# Solution key: how a rate constant responds to the d band of a contact film

## Question

A model contact film made of a d metal is exposed to a diatomic process gas. The molecule has CO-like frontier levels: a filled $5\sigma$ level below the d-band centre $\varepsilon_d$ and an empty, doubly degenerate $2\pi$ level above it. In the activated step considered, a weakly held molecule becomes chemisorbed.

All parameters of the film, the molecule and the step are assumed:

| Quantity | Assumed value |
|---|---|
| d-band filling $f$ | 0.9 |
| gap $\Delta_\pi=\varepsilon_{2\pi}-\varepsilon_d$ | 4.5 eV |
| gap $\Delta_\sigma=\varepsilon_d-\varepsilon_{5\sigma}$ | 5.0 eV |
| coupling magnitude $\lvert V_\pi\rvert$ | 1.0 eV |
| coupling magnitude $\lvert V_\sigma\rvert$ | 1.3 eV |
| overlap $S_\pi$ | 0.05 |
| overlap $S_\sigma$ | 0.05 |
| slope $\alpha$ of activation energy against reaction energy | 0.5 |

The couplings are negative and the overlaps positive. The temperature is 500 K unless stated otherwise. Predict the sign of each response by reasoning, then calculate its size:

1. $\varepsilon_d$ rises by 0.4 eV.
2. $\varepsilon_d$ falls by 0.4 eV.
3. The rise of part 1 takes place at 600 K.
4. The d band is filled completely, $f=1$, at fixed $\varepsilon_d$.
5. Both overlaps grow by 20 % at fixed couplings.
6. $V_\pi$ and $S_\pi$ are both multiplied by 0.1, and $\varepsilon_d$ then rises by 0.4 eV.

Each part starts from the table, and quantities not named in it stay fixed.

## The working formula

**One pair of levels.** The d band is represented by a level at its centre. Take two levels separated by $\Delta>0$, with overlap $S$, and put the energy zero midway between them. The coupling $V$ is the off-diagonal Hamiltonian element in this convention. The secular equation is

$$E^2-\frac{\Delta^2}{4}=(V-ES)^2 ,$$

with the roots

$$E_\pm=\frac{-VS\pm\sqrt{V^2+(1-S^2)\Delta^2/4}}{1-S^2}.$$

Count $V$ as first order and $S$ as second order in a small parameter. Through third order, the shifts from $\mp\Delta/2$ are

$$\delta E_-=-\frac{V^2}{\Delta}-VS,\qquad \delta E_+=+\frac{V^2}{\Delta}-VS .$$

The first terms push the levels apart. The second raises both levels, since $VS<0$; it is the cost of orthogonalisation.

**Occupations.** The energy is taken as the sum of the occupied level shifts, with occupations unchanged by the coupling.

- In the $\pi$ pairs the lower state is d-like. Two orbitals and two spins contribute $4f\,\delta E_-$.
- In the $\sigma$ pair the lower state is $5\sigma$-like and full, while the upper one is d-like with filling $f$. They contribute $2(\delta E_-+f\,\delta E_+)$.

The sum is the Hammer–Nørskov formula:

$$E_d=-4\left[\frac{fV_\pi^2}{\Delta_\pi}+fS_\pi V_\pi\right]-2\left[\frac{(1-f)V_\sigma^2}{\Delta_\sigma}+(1+f)S_\sigma V_\sigma\right].$$

For the film in the table, $E_d$ = −0.441 eV. The negative sign means that the d band strengthens chemisorption.

**Sensitivity to the band centre.** Raising $\varepsilon_d$ shrinks $\Delta_\pi$ and widens $\Delta_\sigma$. At fixed $f$, $V$ and $S$,

$$\frac{dE_d}{d\varepsilon_d}=-\frac{4fV_\pi^2}{\Delta_\pi^2}+\frac{2(1-f)V_\sigma^2}{\Delta_\sigma^2}.$$

**From energy to rate.** Let the reaction energy be $E_d$ plus a constant, and let the activation energy be linear in it with slope $\alpha$ (the Brønsted–Evans–Polanyi relation). With $k=A\exp(-E_a/k_BT)$ and a fixed prefactor $A$, a change $\delta E_d$ gives

$$\ln\frac{k'}{k}=-\frac{\alpha\,\delta E_d}{k_BT},\qquad \frac{d\ln k}{d\varepsilon_d}=-\frac{\alpha}{k_BT}\frac{dE_d}{d\varepsilon_d}.$$

The slope of $E_d$ is −0.164, so the sensitivity is 1.91 per eV.

## Part 1: the band centre rises

**Reasoning.** The shift brings the d level closer to $2\pi$, which strengthens the $\pi$ bond. It also moves the d level away from $5\sigma$, which weakens the $\sigma$ attraction. The $\sigma$ term carries the factor $1-f$, which is small here. The $\pi$ term in the slope is 13.1 times the $\sigma$ term, so $E_d$ falls and $k$ rises.

The curvature tells how the response departs from a straight line:

$$\frac{d^2E_d}{d\varepsilon_d^2}=-\frac{8fV_\pi^2}{\Delta_\pi^3}-\frac{4(1-f)V_\sigma^2}{\Delta_\sigma^3}<0 .$$

Hence $\ln k$ is convex in $\varepsilon_d$, and a rise gains more than the initial slope predicts.

**Calculation.** For a finite shift $\delta$ that leaves both gaps positive, subtracting the two values of $E_d$ gives

$$\delta E_d=-\frac{4fV_\pi^2\,\delta}{\Delta_\pi(\Delta_\pi-\delta)}+\frac{2(1-f)V_\sigma^2\,\delta}{\Delta_\sigma(\Delta_\sigma+\delta)} .$$

Here $\delta E_d$ = −0.0730 eV and $\ln(k'/k)$ = 0.848, against 0.762 from the initial slope. The rate constant is multiplied by **2.33**.

**Check on the expansion.** Inserting the unexpanded roots $E_\pm$ for both kinds of pair, with the same occupations, gives a factor of 2.06. The sign is confirmed, and the expanded formula overstates the gain for these parameters.

## Part 2: the band centre falls

**Reasoning.** The sign reverses: the $\pi$ bond loses more than the $\sigma$ bond gains, and $k$ falls. By the convexity found in part 1, the loss in $\ln k$ is smaller than the gain for an equal rise.

**Calculation.** Setting $\delta$ to minus 0.4 eV in the finite-shift formula gives $\delta E_d$ = 0.0594 eV and $\ln(k'/k)$ = −0.690. The rate constant is multiplied by **0.502**.

The product of the factors from parts 1 and 2 is 1.17. It exceeds 1, as convexity requires.

The comparison of an equal rise and fall is illustrated by plotting $\ln(k'/k)$ from the finite-shift formula against $\delta$, with the other parameters fixed at their table values and the temperature at 500 K. The curve lies above the straight line of the initial slope on both sides of $\delta=0$, so a rise gains more, and a fall loses less, than that line predicts.

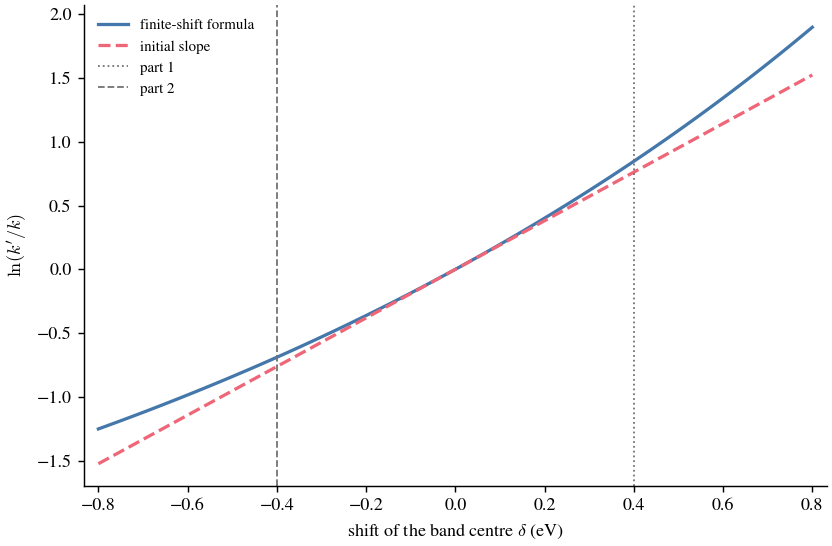

## Part 3: the same rise at a higher temperature

**Reasoning.** The gaps, couplings, filling and $\alpha$ are held fixed, so $\delta E_d$ is the same as in part 1. It is now divided by a larger $k_BT$. The rise still accelerates the step, but by a smaller factor. The comparison is between two films at the same temperature, so the separate temperature dependence of $k$ cancels.

**Calculation.** The logarithmic response scales as $1/T$:

$$\left(\frac{k'}{k}\right)_{T_2}=\left(\frac{k'}{k}\right)_{T_1}^{T_1/T_2}.$$

The factor drops from 2.33 to **2.03**. The sensitivity at the original band centre drops from 1.91 to 1.59 per eV.

## Part 4: the d band is filled

**Reasoning for the sensitivity.** More d electrons occupy the $\pi$ bonding states, which enlarges the negative term in $dE_d/d\varepsilon_d$. The opposing $\sigma$ term vanishes because the $\sigma$ antibonding state is full. Both changes make $k$ more sensitive to $\varepsilon_d$.

**Reasoning for the rate constant.** The $\pi$ attraction grows, but the $\sigma$ attraction is lost and both repulsions increase. These contributions oppose each other, so their sizes must decide the sign.

**Calculation.** At $f=1$ the slope is $-4V_\pi^2/\Delta_\pi^2$, and the sensitivity rises to **2.29 per eV**. Since $E_d$ is linear in $f$, its change is

$$\delta E_d=(1-f)\left[-4\left(\frac{V_\pi^2}{\Delta_\pi}+S_\pi V_\pi\right)+2\left(\frac{V_\sigma^2}{\Delta_\sigma}-S_\sigma V_\sigma\right)\right].$$

This equals 0.0117 eV. It is positive, so the rate constant falls, by a factor of **0.873**. A film can thus become more sensitive to its band centre while its rate constant decreases.

## Part 5: the overlaps grow

**Reasoning.** Overlap enters $E_d$ through the orthogonalisation terms, which are repulsive. Larger overlaps weaken chemisorption and lower $k$. These terms do not contain $\varepsilon_d$, so the sensitivity to the band centre stays the same.

**Calculation.** The repulsive energy is

$$P=4fS_\pi\lvert V_\pi\rvert+2(1+f)S_\sigma\lvert V_\sigma\rvert ,$$

which is 0.427 eV. An increase of 20 % adds 0.0854 eV to $E_d$. The rate constant is multiplied by **0.371**, while $d\ln k/d\varepsilon_d$ remains 1.91 per eV.

## Part 6: the π coupling is weakened

**Reasoning.** The $\pi$ term in the slope scales as the square of $V_\pi$, while the $\sigma$ term is untouched. For a sufficiently weak $\pi$ coupling, the loss of $\sigma$ attraction therefore dominates when $\varepsilon_d$ rises, and the response of $k$ changes sign.

**Calculation.** Let $u$ multiply $V_\pi$ and $S_\pi$. Setting the slope to zero gives the crossover

$$u^*=\frac{\lvert V_\sigma\rvert\,\Delta_\pi}{\lvert V_\pi\rvert\,\Delta_\sigma}\sqrt{\frac{1-f}{2f}} ,$$

which is 0.276. The prescribed multiplier 0.1 lies below it, so the sign is reversed. The sensitivity is now −0.136 per eV.

For the rise of 0.4 eV, the finite-shift formula with $V_\pi$ replaced by $uV_\pi$ gives $\delta E_d$ = 0.00423 eV. The rate constant is multiplied by **0.952**, measured against the film with the same weakened $\pi$ coupling before the shift. The unexpanded roots give 0.961, also below 1.

## Summary of answers

| Change | Effect on $k$ | Factor $k'/k$ |
|---|---|---|
| 1. $\varepsilon_d$ rises | increases | 2.33 |
| 2. $\varepsilon_d$ falls | decreases | 0.502 |
| 3. $\varepsilon_d$ rises, higher $T$ | increases, less than in part 1 | 2.03 |
| 4. d band filled | decreases; sensitivity grows | 0.873 |
| 5. overlaps grow | decreases; sensitivity unchanged | 0.371 |
| 6. $\varepsilon_d$ rises, weak $\pi$ coupling | decreases | 0.952 |

The sign rule behind parts 1, 2, 3 and 6 is that raising $\varepsilon_d$ increases $k$, for $\alpha>0$, when

$$\frac{2fV_\pi^2}{\Delta_\pi^2}>\frac{(1-f)V_\sigma^2}{\Delta_\sigma^2}.$$